\section*{The line and the claim}

\noindent\textbf{Student.} A narrow C49 silicide line needs a hotter anneal to become C54, and above some temperature the film agglomerates. I accept that the two limits may meet. I don't see why the width at which they meet should be exponential in anything.

\medskip
\noindent\textbf{Lecturer.} Let us fix a model, then derive it twice. A long line of width $w$ is held at temperature $T$ for a fixed time $t$. All C54 nuclei exist at the start, which is what site saturation means. Their number per area is $n$, so their number per length of line is
\begin{equation}
N = n w .
\label{density}
\end{equation}
Each nucleus spans the width from the start and grows along the line in both directions. Its two fronts move at speed
\begin{equation}
v(T) = v_0\, e^{-E/(k_B T)}
\label{speed}
\end{equation}
until they meet others. Here $k_B$ is Boltzmann's constant, $E>0$ is the activation energy of growth, and $n$, $v_0$ and $E$ depend on neither $w$ nor $T$.

\medskip
\noindent\textbf{Student.} And when is the line finished?

\medskip
\noindent\textbf{Lecturer.} When its C54 fraction reaches a chosen target $X_*$, with $0<X_*<1$. Let $T(w)$ be the temperature at which this takes just the time $t$, and let $T_0=T(w_0)$ for a reference width $w_0$. For the same $t$, agglomeration starts at $T_a>T_0$, whatever the width. The usable anneals satisfy $T(w)\le T<T_a$. The claim is that this window closes at
\begin{equation}
w_{\min} = w_0 \exp\left[-\frac{E}{k_B}\left(\frac{1}{T_0}-\frac{1}{T_a}\right)\right].
\label{claim}
\end{equation}

\section*{First route: the chance that a point is missed}

\noindent\textbf{Lecturer.} Scatter the nuclei independently and uniformly along the line. Pick a point. It is still C49 at time $t$ if no nucleus lies within $vt$ on either side, that is, in an interval of length $2vt$. With $NL$ nuclei on a length $L$, the chance of this is $(1-2vt/L)^{NL}$. For a long line it tends to
\begin{equation}
1-X = \lim_{L\to\infty}\left(1-\frac{2vt}{L}\right)^{NL} = e^{-2Nvt}.
\label{poisson}
\end{equation}

\noindent\textbf{Student.} Fronts stop when they collide. You let them run on.

\medskip
\noindent\textbf{Lecturer.} A front that ran on past a collision would enter material that is already C54. The set of untransformed points is the same either way, so the count stands. Now insert (\ref{density}) and (\ref{speed}) and demand $X=X_*$:
\begin{equation}
2 n v_0 t\; w\, e^{-E/(k_B T)} = \ln\frac{1}{1-X_*}.
\label{target}
\end{equation}
The transformation rate $2Nv$ is thus proportional to $w\,e^{-E/(k_BT)}$. The right-hand side and the factor $2nv_0t$ are the same for every width. Divide (\ref{target}) by its own form at $(w_0,T_0)$:
\begin{equation}
\frac{w}{w_0}\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]=1 .
\end{equation}
The logarithm gives
\begin{equation}
\frac{1}{T(w)}=\frac{1}{T_0}+\frac{k_B}{E}\ln\frac{w}{w_0}.
\label{contour}
\end{equation}

\noindent\textbf{Student.} There is a plus sign in front of the logarithm, yet you want narrow lines to need more heat.

\medskip
\noindent\textbf{Lecturer.} For $w<w_0$ the logarithm is negative, so $1/T$ falls and $T$ rises. As $w$ shrinks, $T(w)$ climbs until it equals $T_a$. Setting $T(w_{\min})=T_a$ in (\ref{contour}) gives
\begin{equation}
\ln\frac{w_{\min}}{w_0}=\frac{E}{k_B}\left(\frac1{T_a}-\frac1{T_0}\right),
\end{equation}
which is (\ref{claim}). A line needs $w>w_{\min}$; at $w_{\min}$ itself the window is empty.

\medskip
\noindent\textbf{Student.} But I could have chosen another reference width. Does the minimum move?

\medskip
\noindent\textbf{Lecturer.} No. Write (\ref{claim}) as $w_{\min}=\left[w_0e^{-E/(k_BT_0)}\right]e^{E/(k_BT_a)}$. By (\ref{target}), the bracket has the same value for every pair $(w,T(w))$.

\section*{Second route: gaps, and a slope to integrate}

\noindent\textbf{Student.} Your first route leans on random nuclei. Suppose they are spaced more evenly. Then (\ref{poisson}) is gone.

\medskip
\noindent\textbf{Lecturer.} So we drop it and count gaps between neighbouring nuclei instead. The mean gap is $1/N$. Write each gap as $g=s/N$, where $s$ has a probability density $q(s)$ of mean 1 whose shape depends on neither $w$ nor $T$. Two fronts eat into each gap, so a length $g-2vt$ survives if it is positive. There are $N$ gaps per unit length. The untransformed fraction is therefore
\begin{equation}
U(\tau)=\int_\tau^\infty (s-\tau)\,q(s)\,ds,
\qquad \tau = 2Nvt = 2nwvt .
\label{gaps}
\end{equation}
Width and temperature enter through the single number $\tau$.

\medskip
\noindent\textbf{Student.} That helps if one value of $U$ fixes one value of $\tau$. Does it?

\medskip
\noindent\textbf{Lecturer.} Differentiate (\ref{gaps}). The integrand vanishes at the lower limit, which leaves
\begin{equation}
\frac{dU}{d\tau}=-\int_\tau^\infty q(s)\,ds .
\end{equation}
This is minus the share of gaps still open. At the target $U=1-X_*>0$, some gaps are open, so the slope is not zero. Now move along the curve $T(w)$. There $dU=0$, hence $d\tau=0$, and with $n$, $v_0$ and $t$ fixed
\begin{equation}
0=d\ln\tau=d\ln w-\frac{E}{k_B}\,d\!\left(\frac1T\right).
\label{slope}
\end{equation}
Integrate from the reference line to the closing point:
\begin{equation}
\int_{w_0}^{w_{\min}}\frac{dw}{w}
=\frac{E}{k_B}\int_{1/T_0}^{1/T_a}d\!\left(\frac1T\right)
=-\frac{E}{k_B}\left(\frac1{T_0}-\frac1{T_a}\right).
\end{equation}
Taking the exponential gives (\ref{claim}) again.

\medskip
\noindent\textbf{Student.} I want to see a case that isn't random.

\medskip
\noindent\textbf{Lecturer.} Let $s$ be spread evenly between 0 and 2, so $q=1/2$ there. Then $U=(2-\tau)^2/4$ for $\tau\le2$. With independent nuclei, $q=e^{-s}$ and $U=e^{-\tau}$, in agreement with (\ref{poisson}). For a target $X_*=$ 0.95, the even spread needs $\tau=$ 1.55 and the independent nuclei need $\tau=$ 3.00. The two values differ, but each is the same at $(w_0,T_0)$ and at $(w_{\min},T_a)$. Given the same reference pair, both cases yield the same $w_{\min}$.

\section*{Lines with a molybdenum implant}

\noindent\textbf{Student.} Then what does a Mo implant buy me, if it lowers $T_0$?

\medskip
\noindent\textbf{Lecturer.} Take model TiSi$_2$ lines with $w_0=$ 1000~nm. Let the assumed parameters be $E=$ 3~eV, $T_a=$ 1050~K, and $T_0=$ 1000~K without the implant and 960~K with it. Equation (\ref{claim}) gives these results for the model:
\begin{center}
\begin{tabular}{lcc}
 & no implant & Mo implant \\
\hline
$T_0$ (K) & 1000 & 960 \\
$w_{\min}$ (nm) & 191 & 44.7 \\
$T(w)$ at $w=$ 100~nm (K) & 1071 & 1025 \\
\end{tabular}
\end{center}
At a width of 100~nm, the line without the implant would need a temperature above $T_a$, so it has no window. The implanted line has a window of 24.9~K.

Setting $T(w_{\min})=T_a$ in (\ref{contour}) picks out the width at which the curve $T(w)$ meets the agglomeration limit. The plot shows this for both lines, with $w_0=$ 1000~nm, $E=$ 3~eV and $T_a=$ 1050~K held fixed, and $T_0=$ 1000~K without the implant and 960~K with it. The window is the vertical distance from each curve up to $T_a$; it shrinks as the line narrows, and with the implant it closes at a smaller width.

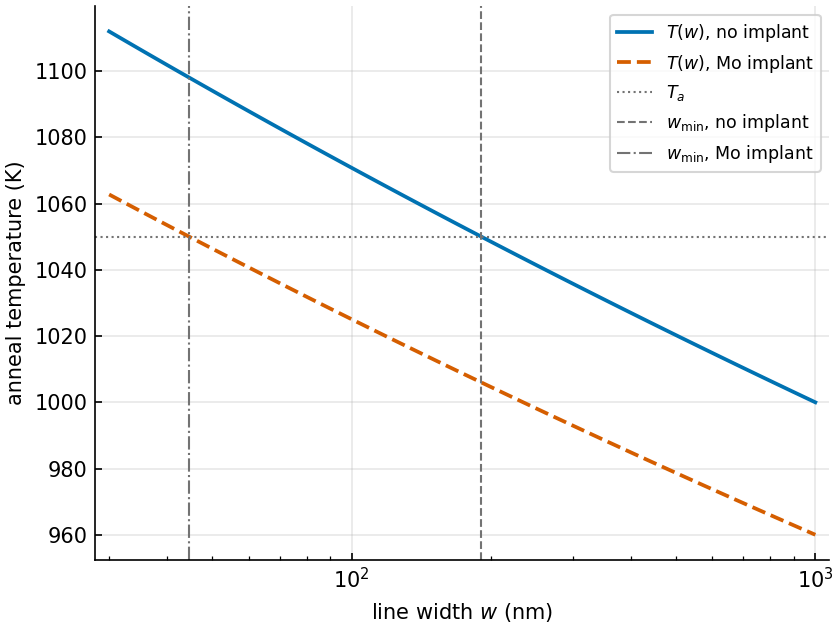

\medskip
\noindent\textbf{Student.} Where does the gain come from? You changed $T_0$ by hand.

\medskip
\noindent\textbf{Lecturer.} Suppose the implant raises the site density from $n$ to $n'$ and leaves $E$, $v_0$, $T_a$ and the shape $q$ alone. Let primes mark the implanted line. Equal $\tau$ at width $w_0$ means $n'e^{-E/(k_BT_0')}=n\,e^{-E/(k_BT_0)}$, so
\begin{equation}
\frac{w_{\min}'}{w_{\min}}
=\exp\left[-\frac{E}{k_B}\left(\frac1{T_0'}-\frac1{T_0}\right)\right]
=\frac{n}{n'} .
\end{equation}
In this model, the assumed drop in $T_0$ corresponds to 4.27 times as many sites, and the minimum width shrinks by that factor.

\medskip
\noindent\textbf{Student.} So a lower $T_0$ guarantees a narrower line.

\medskip
\noindent\textbf{Lecturer.} Not if the implant changes $E$ too. With $E'$ in the implanted line, (\ref{claim}) gives $w_{\min}'<w_{\min}$ when
\begin{equation}
E'>E\,\frac{1/T_0-1/T_a}{1/T_0'-1/T_a}.
\end{equation}
For the assumed temperatures, this bound is 1.60~eV. Below it, the implanted line has the lower $T_0$ and still the larger minimum width.

\section*{What each route assumes}

\noindent\textbf{Student.} Then tell me what I must grant for each derivation.

\medskip
\noindent\textbf{Lecturer.} Both routes share these premises:
\begin{itemize}
\item The line is long, and each anneal has the same duration and a constant temperature.
\item All nuclei are present at the start, with a number per length proportional to $w$ and independent of $T$.
\item Every nucleus spans the width from the start, and its fronts obey (\ref{speed}) with the same $v_0$ and $E$ at all widths between $w_{\min}$ and $w_0$.
\item The target $X_*$ is the same for all widths, and so is $T_a$.
\end{itemize}
The first route also assumes that the nuclei are placed independently and uniformly. In return, it gives the full time course (\ref{poisson}).

The second route replaces that premise by a weaker one: the gaps, measured in units of their mean, have a density $q(s)$ that doesn't change with width or temperature. Independent placement is the case $q=e^{-s}$.

\medskip
\noindent\textbf{Student.} So if the spacing pattern itself changed as the line narrowed, I could reject both.

\medskip
\noindent\textbf{Lecturer.} You could reject both derivations. The value of $\tau$ needed for the target could then differ between $w_0$ and $w_{\min}$, and it would no longer cancel from their ratio.